\section*{Bounds and a screening radius for integrals over the Slater kernel}

\subsection*{Premises and notation}

I want to decide from distances and overlaps which two-electron integrals over $f(r_{12})=e^{-\gamma r_{12}}$, $\gamma>0$, can be dropped at a threshold $0<\varepsilon<1$. The basis consists of normalised real s-type Gaussians
\begin{equation}
\chi_a(\mathbf r)=\left(\frac{2\alpha_a}{\pi}\right)^{3/4}e^{-\alpha_a|\mathbf r-\mathbf A|^2},
\end{equation}
and I write
\begin{equation}
(ab|f|cd)=\iint \chi_a(\mathbf r_1)\chi_b(\mathbf r_1)\,e^{-\gamma r_{12}}\,\chi_c(\mathbf r_2)\chi_d(\mathbf r_2)\,d\mathbf r_1 d\mathbf r_2 .
\end{equation}
A quartet is called significant if $|(ab|f|cd)|\ge\varepsilon$.

By the Gaussian product theorem $\chi_a\chi_b=S_{ab}\,G_p(\mathbf r-\mathbf P)$, where
\begin{equation}
G_p(\mathbf r)=\left(\frac p\pi\right)^{3/2}e^{-pr^2},\qquad p=\alpha_a+\alpha_b,\qquad \mathbf P=\frac{\alpha_a\mathbf A+\alpha_b\mathbf B}{p}.
\end{equation}
Since $G_p$ integrates to one, the prefactor is the overlap,
\begin{equation}
S_{ab}=\left[\frac{4\alpha_a\alpha_b}{(\alpha_a+\alpha_b)^2}\right]^{3/4}e^{-\mu_{ab}|\mathbf A-\mathbf B|^2},\qquad \mu_{ab}=\frac{\alpha_a\alpha_b}{\alpha_a+\alpha_b}.
\label{eq:overlap}
\end{equation}
The bracket is at most one, because $(\alpha_a-\alpha_b)^2\ge0$. Hence $0<S_{ab}\le1$. The ket product gives $S_{cd}$, $q=\alpha_c+\alpha_d$ and $\mathbf Q$ in the same way. With $S=S_{ab}S_{cd}$,
\begin{equation}
(ab|f|cd)=S\,I,\qquad I=\iint G_p(\mathbf r_1-\mathbf P)\,e^{-\gamma r_{12}}\,G_q(\mathbf r_2-\mathbf Q)\,d\mathbf r_1d\mathbf r_2 .
\label{eq:factor}
\end{equation}
All the geometry between bra and ket now sits in $I$.

\subsection*{Reduction to one Gaussian average}

The kernel $e^{-\gamma r_{12}}$ depends on the electron positions through $\mathbf u=\mathbf r_1-\mathbf r_2$, so I need the density of $\mathbf u$ that follows from the two Gaussians in $I$. Put $\mathbf R=\mathbf P-\mathbf Q$, $R=|\mathbf R|$, $\mathbf x=\mathbf r_2-\mathbf Q$ and $\mathbf w=\mathbf u-\mathbf R$. Then $\mathbf r_1-\mathbf P=\mathbf x+\mathbf w$, and completing the square gives
\begin{equation}
p|\mathbf x+\mathbf w|^2+q|\mathbf x|^2=(p+q)\left|\mathbf x+\frac{p\,\mathbf w}{p+q}\right|^2+\rho|\mathbf w|^2,\qquad \rho=\frac{pq}{p+q}.
\end{equation}
Integration over $\mathbf x$ supplies $[\pi/(p+q)]^{3/2}$. Together with the prefactors $(pq/\pi^2)^{3/2}$ this leaves the normalised density
\begin{equation}
g(\mathbf u)=\left(\frac\rho\pi\right)^{3/2}e^{-\rho|\mathbf u-\mathbf R|^2},\qquad I=\langle e^{-\gamma|\mathbf u|}\rangle ,
\label{eq:g}
\end{equation}
where angle brackets denote the average over $g$. Each Cartesian component of $\mathbf u$ has variance $1/(2\rho)$.

\subsection*{Lower bound}

The function $e^{-\gamma r}$ is convex in $r$ and $g$ is a probability density. Jensen's inequality therefore gives
\begin{equation}
I\ \ge\ e^{-\gamma\langle r_{12}\rangle}.
\label{eq:lower}
\end{equation}
To use it I need the mean distance. For $R>0$ I integrate $g$ over the directions of $\mathbf u$ at fixed $r=|\mathbf u|$. The angular factor is
\begin{equation}
2\pi\int_{-1}^{1}e^{2\rho rRt}\,dt=\frac{\pi}{\rho rR}\left(e^{2\rho rR}-e^{-2\rho rR}\right),
\end{equation}
so the density of $r$ is
\begin{equation}
h(r)=\sqrt{\frac\rho\pi}\,\frac rR\left[e^{-\rho(r-R)^2}-e^{-\rho(r+R)^2}\right].
\label{eq:radial}
\end{equation}
In $\int_0^\infty r\,h\,dr$ I substitute $t=r-R$ in the first term and $t=r+R$ in the second. On $t>R$ the two contributions combine through $(t+R)^2-(t-R)^2=4tR$, and on $-R<t<R$ the odd part of $(t+R)^2$ drops out:
\begin{equation}
\langle r_{12}\rangle=\frac1R\sqrt{\frac\rho\pi}\left[\int_{-R}^{R}(t^2+R^2)e^{-\rho t^2}dt+4R\int_R^\infty t\,e^{-\rho t^2}dt\right].
\end{equation}
The pieces are
\begin{align}
\int_{-R}^{R}e^{-\rho t^2}dt&=\sqrt{\frac\pi\rho}\,\mathrm{erf}(\sqrt\rho R),\\
\int_{-R}^{R}t^2e^{-\rho t^2}dt&=\frac{1}{2\rho}\sqrt{\frac\pi\rho}\,\mathrm{erf}(\sqrt\rho R)-\frac R\rho e^{-\rho R^2},\\
4R\int_R^\infty t\,e^{-\rho t^2}dt&=\frac{2R}{\rho}e^{-\rho R^2}.
\end{align}
Their sum gives
\begin{equation}
\langle r_{12}\rangle=\left(R+\frac1{2\rho R}\right)\mathrm{erf}(\sqrt\rho R)+\frac{e^{-\rho R^2}}{\sqrt{\pi\rho}} .
\label{eq:mean}
\end{equation}
As $R\to0$ each of the terms $\mathrm{erf}(\sqrt\rho R)/(2\rho R)$ and $e^{-\rho R^2}/\sqrt{\pi\rho}$ tends to $1/\sqrt{\pi\rho}$, so $\langle r_{12}\rangle\to2/\sqrt{\pi\rho}$.

I also need monotonicity. Write $\mathbf u=R\mathbf n+\boldsymbol\xi$ with a fixed unit vector $\mathbf n$ and a centred Gaussian $\boldsymbol\xi$. For each $\boldsymbol\xi$ the length $|R\mathbf n+\boldsymbol\xi|$ is convex in $R$, hence so is its average. The average is even in $R$, because $\boldsymbol\xi$ and $-\boldsymbol\xi$ are equally probable. An even convex function does not decrease for $R\ge0$. So $\langle r_{12}\rangle$ does not decrease with $R$, and the lower bound \eqref{eq:lower} does not increase.

\subsection*{Upper bound}

Let $\mathbf n=\mathbf R/R$, or any unit vector if $R=0$. From $|\mathbf u|\ge\mathbf n\cdot\mathbf u$ and $\gamma>0$,
\begin{equation}
e^{-\gamma|\mathbf u|}\le e^{-\gamma\,\mathbf n\cdot\mathbf u}.
\end{equation}
The component $x=\mathbf n\cdot\mathbf u$ is a one-dimensional Gaussian variable with mean $R$. Completing the square once more,
\begin{equation}
\sqrt{\frac\rho\pi}\int_{-\infty}^{\infty}e^{-\rho(x-R)^2-\gamma x}dx=e^{\gamma^2/(4\rho)-\gamma R}.
\end{equation}
The integral is therefore enclosed:
\begin{equation}
e^{-\gamma\langle r_{12}\rangle}\ \le\ I\ \le\ e^{\gamma^2/(4\rho)-\gamma R}.
\label{eq:sandwich}
\end{equation}
There is also the bound $I<1$, since $e^{-\gamma r}<1$ for $r>0$. It is the tighter upper bound when $R<\gamma/(4\rho)$.

\subsection*{Closed form, and why the constant cannot be reduced}

I next ask whether the factor $e^{\gamma^2/(4\rho)}$ comes from a crude estimate or belongs to the integral. Let $\sigma=\gamma/(2\rho)$. In $I=\int_0^\infty e^{-\gamma r}h(r)\,dr$ the two exponents become
\begin{equation}
-\gamma r-\rho(r\mp R)^2=-\rho\left[r-(\pm R-\sigma)\right]^2\mp\gamma R+\frac{\gamma^2}{4\rho}.
\end{equation}
For any real $m$,
\begin{equation}
\int_0^\infty r\,e^{-\rho(r-m)^2}dr=\frac{e^{-\rho m^2}}{2\rho}+\frac m2\sqrt{\frac\pi\rho}\,\mathrm{erfc}(-\sqrt\rho\,m).
\end{equation}
I insert $m=R-\sigma$ and $m=-R-\sigma$. In both cases the first term, with its exponential prefactor, equals $e^{-\rho R^2}/(2\rho)$, so these terms cancel in the difference. What remains is
\begin{equation}
\begin{aligned}
I=\frac{e^{\gamma^2/(4\rho)}}{2R}\Big[&(R-\sigma)\,e^{-\gamma R}\,\mathrm{erfc}\big(\sqrt\rho(\sigma-R)\big)\\
&+(R+\sigma)\,e^{\gamma R}\,\mathrm{erfc}\big(\sqrt\rho(\sigma+R)\big)\Big].
\end{aligned}
\label{eq:closed}
\end{equation}
Now divide by the upper bound $U=e^{\gamma^2/(4\rho)-\gamma R}$ and let $R\to\infty$. In the first term $\mathrm{erfc}\to2$ and $(R-\sigma)/R\to1$, so it tends to one. For the second I use $\mathrm{erfc}(y)\le e^{-y^2}$ for $y\ge0$. It is at most
\begin{equation}
\frac12\left(1+\frac\sigma R\right)e^{2\gamma R-\rho(R+\sigma)^2}\to0 .
\end{equation}
Thus $I/U\to1$. If $I\le Ce^{-\gamma R}$ is to hold for all $R$, then $C\ge e^{\gamma^2/(4\rho)}$, so the factor belongs to the integral. In particular, the point-charge estimate $e^{-\gamma R}$ lies below $I$ at large enough $R$ and cannot serve as an upper bound.

The lower bound behaves differently. By \eqref{eq:mean}, $\langle r_{12}\rangle-R\to0$, so its ratio to $I$ tends to $e^{-\gamma^2/(4\rho)}$. It has the right decay rate and a prefactor that is too small.

The ratio $I/U$ climbs towards one, while the lower bound divided by $U$ levels off at $e^{-\gamma^2/(4\rho)}=$ 0.132, the constant height of the point-charge estimate. The ratios are plotted against $R$ for an assumed $\gamma=$ 2.7 \AA$^{-1}$ and $\rho=$ 0.9 \AA$^{-2}$, the values of the anion--anion pairs in the model oxide below. The curve of $I$ crosses the point-charge line at short distance and stays above it over the rest of the plotted range.

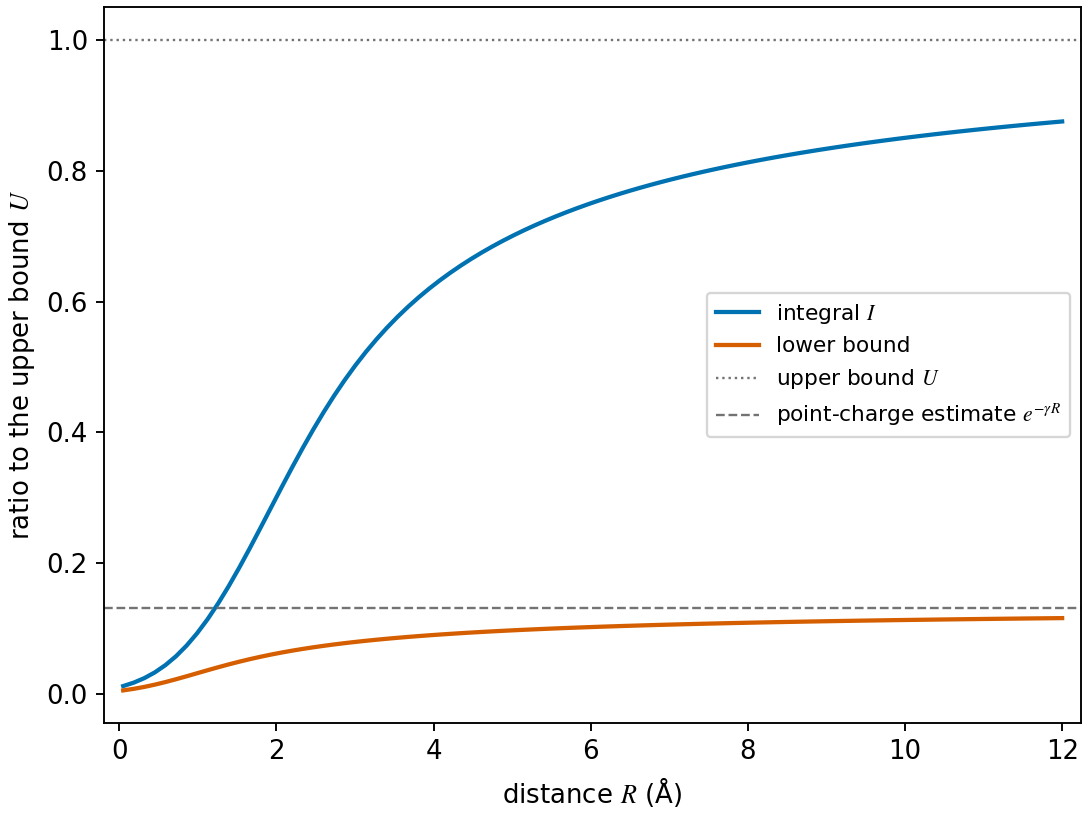

\subsection*{Screening radius}

Combining \eqref{eq:factor} with \eqref{eq:sandwich},
\begin{equation}
(ab|f|cd)\le S\,e^{\gamma^2/(4\rho)-\gamma R}.
\end{equation}
The right side falls strictly with $R$ and equals $\varepsilon$ at
\begin{equation}
R_{\mathrm{cut}}=\frac1\gamma\ln\frac S\varepsilon+\frac{\gamma}{4\rho}.
\label{eq:rcut}
\end{equation}
My screening rule has two parts:
\begin{itemize}
\item If $S\le\varepsilon$, drop the quartet at any distance, since $I<1$ makes the integral smaller than $\varepsilon$.
\item If $S>\varepsilon$, both terms of \eqref{eq:rcut} are positive, and I drop the quartet when $R>R_{\mathrm{cut}}$.
\end{itemize}
Every dropped integral is smaller than $\varepsilon$. The rule is one-sided: a retained quartet need not be significant. The lower bound certifies significance whenever $S\,e^{-\gamma\langle r_{12}\rangle}\ge\varepsilon$.

\subsection*{Linear number of quartets}

For the count I add two premises that hold uniformly as the number $N$ of basis functions grows. All exponents satisfy $\alpha_a\ge\alpha_{\min}>0$, and a ball of radius $r$ contains the centres of at most $\nu(r)$ functions, with $\nu$ independent of $N$.

Take a retained quartet. Since $S_{cd}\le1$, the condition $S>\varepsilon$ implies $S_{ab}>\varepsilon$. From $1/\mu_{ab}=1/\alpha_a+1/\alpha_b\le2/\alpha_{\min}$ and \eqref{eq:overlap},
\begin{equation}
|\mathbf A-\mathbf B|<\ell,\qquad \ell=\sqrt{\frac{2}{\alpha_{\min}}\ln\frac1\varepsilon},
\end{equation}
and likewise $|\mathbf C-\mathbf D|<\ell$. Next, $p,q\ge2\alpha_{\min}$ gives $\rho\ge\alpha_{\min}$. With $S\le1$,
\begin{equation}
R\le R_{\mathrm{cut}}\le L,\qquad L=\frac1\gamma\ln\frac1\varepsilon+\frac{\gamma}{4\alpha_{\min}} .
\end{equation}
The point $\mathbf P$ lies on the segment from $\mathbf A$ to $\mathbf B$, and $\mathbf Q$ on the one from $\mathbf C$ to $\mathbf D$. The triangle inequality then gives
\begin{equation}
|\mathbf A-\mathbf C|\le|\mathbf A-\mathbf P|+R+|\mathbf Q-\mathbf C|\le2\ell+L,
\end{equation}
and the same for $\mathbf D$. For each of the $N$ choices of $a$, the functions $b$, $c$ and $d$ are centred in one ball of radius $2\ell+L$.

For a matching lower count I look at $(aa|f|aa)$. Here $S=1$, $R=0$ and $\rho=\alpha_a\ge\alpha_{\min}$, so the integral is at least $e^{-2\gamma/\sqrt{\pi\alpha_{\min}}}$. If $\varepsilon$ does not exceed this value, all $N$ such quartets are significant. For ordered quartets,
\begin{equation}
N\ \le\ N_{\mathrm{sig}}\ \le\ N_{\mathrm{retained}}\ \le\ N\,\nu(2\ell+L)^3 .
\end{equation}
Under these premises the number of significant quartets is bounded above and below by multiples of $N$.

\subsection*{Illustration: shells in a model rocksalt oxide}

MgO is listed with the rock-salt structure (Miglio 2020). I take a model oxide with that arrangement. Its nearest cation--anion spacing is an assumed $d=$ 2.1 \AA. Each ion carries one s function, with assumed exponents 3.6 \AA$^{-2}$ on cations and 0.9 \AA$^{-2}$ on anions. The kernel has an assumed $\gamma=$ 2.7 \AA$^{-1}$, and the threshold is $\varepsilon=$ 10⁻⁸. The counts below belong to this model.

I count quartets $(aa|f|cc)$, in which each product sits on one ion. Then $S=1$ and $R$ is the distance between the ions. Interchanging bra and ket is not counted as a new quartet.

The ions sit at $d\,\mathbf m$ with integer vectors $\mathbf m$, cations where $m_1+m_2+m_3$ is even. Neighbour shells have $R=d\sqrt s$ with $s=|\mathbf m|^2$. Because $m_i^2$ and $m_i$ have equal parity, even $s$ joins ions of one kind and odd $s$ joins a cation to an anion. The number of sites in shell $s$ is the coefficient $g_s$ in
\begin{equation}
\left(\sum_{k=-\infty}^{\infty}z^{k^2}\right)^3=\sum_{s\ge0}g_s z^s .
\end{equation}

With $p=2\alpha$ on each ion, \eqref{eq:rcut} gives these radii:
\begin{itemize}
\item cation--cation: $\rho=$ 3.60 \AA$^{-2}$, $R_{\mathrm{cut}}=$ 7.01 \AA, last retained shell $s=10$;
\item cation--anion: $\rho=$ 1.44 \AA$^{-2}$, $R_{\mathrm{cut}}=$ 7.29 \AA, last retained shell $s=11$;
\item anion--anion: $\rho=$ 0.900 \AA$^{-2}$, $R_{\mathrm{cut}}=$ 7.57 \AA, last retained shell $s=12$.
\end{itemize}
The shells on either side of each radius have the following bounds and integrals, the latter from \eqref{eq:closed}.

\begin{center}
\begin{tabular}{lcccc}
pair & $s$ & lower bound & $I$ & upper bound\\
\hline
cation--cation & 10 & 1.54 × 10⁻⁸ & 2.56 × 10⁻⁸ & 2.71 × 10⁻⁸\\
cation--cation & 12 & 2.80 × 10⁻⁹ & 4.64 × 10⁻⁹ & 4.89 × 10⁻⁹\\
cation--anion & 11 & 5.95 × 10⁻⁹ & 2.09 × 10⁻⁸ & 2.41 × 10⁻⁸\\
cation--anion & 13 & 1.17 × 10⁻⁹ & 4.11 × 10⁻⁹ & 4.69 × 10⁻⁹\\
anion--anion & 12 & 2.40 × 10⁻⁹ & 1.77 × 10⁻⁸ & 2.23 × 10⁻⁸\\
anion--anion & 14 & 5.05 × 10⁻¹⁰ & 3.75 × 10⁻⁹ & 4.63 × 10⁻⁹
\end{tabular}
\end{center}

The lower bound exceeds $\varepsilon$ at $s=10$ for like ions and at $s=9$ for unlike ions. By its monotonicity it certifies all nearer shells and the $R=0$ terms. Two retained shells are left, $s=11$ for cation--anion and $s=12$ for anion--anion pairs. There the lower bound does not decide, but the closed form exceeds $\varepsilon$. So in this model every retained quartet of the counted class is significant.

A cation has 78 cation and 92 anion partners. An anion has 86 anion and 92 cation partners. A formula unit contributes two one-ion terms, half of the like-ion partners of each ion, and all cation--anion pairs:
\begin{equation}
n_{\mathrm{fu}}=2+\frac12\sum_{\substack{s\ \mathrm{even}\\2\le s\le10}}g_s+\frac12\sum_{\substack{s\ \mathrm{even}\\2\le s\le12}}g_s+\sum_{\substack{s\ \mathrm{odd}\\1\le s\le11}}g_s .
\end{equation}
This gives $n_{\mathrm{fu}}=$ 176 significant quartets per formula unit of the infinite crystal. A finite piece of $M$ formula units has at most $M\,n_{\mathrm{fu}}$ of them, because removing ions removes partners and creates none.

Without the term $\gamma/(4\rho)$ the radius would be 6.82 \AA{} for all pairs, and the last retained shell would be $s=10$. That choice loses $g_{11}+g_{12}/2=$ 28 quartets per formula unit, each of them significant.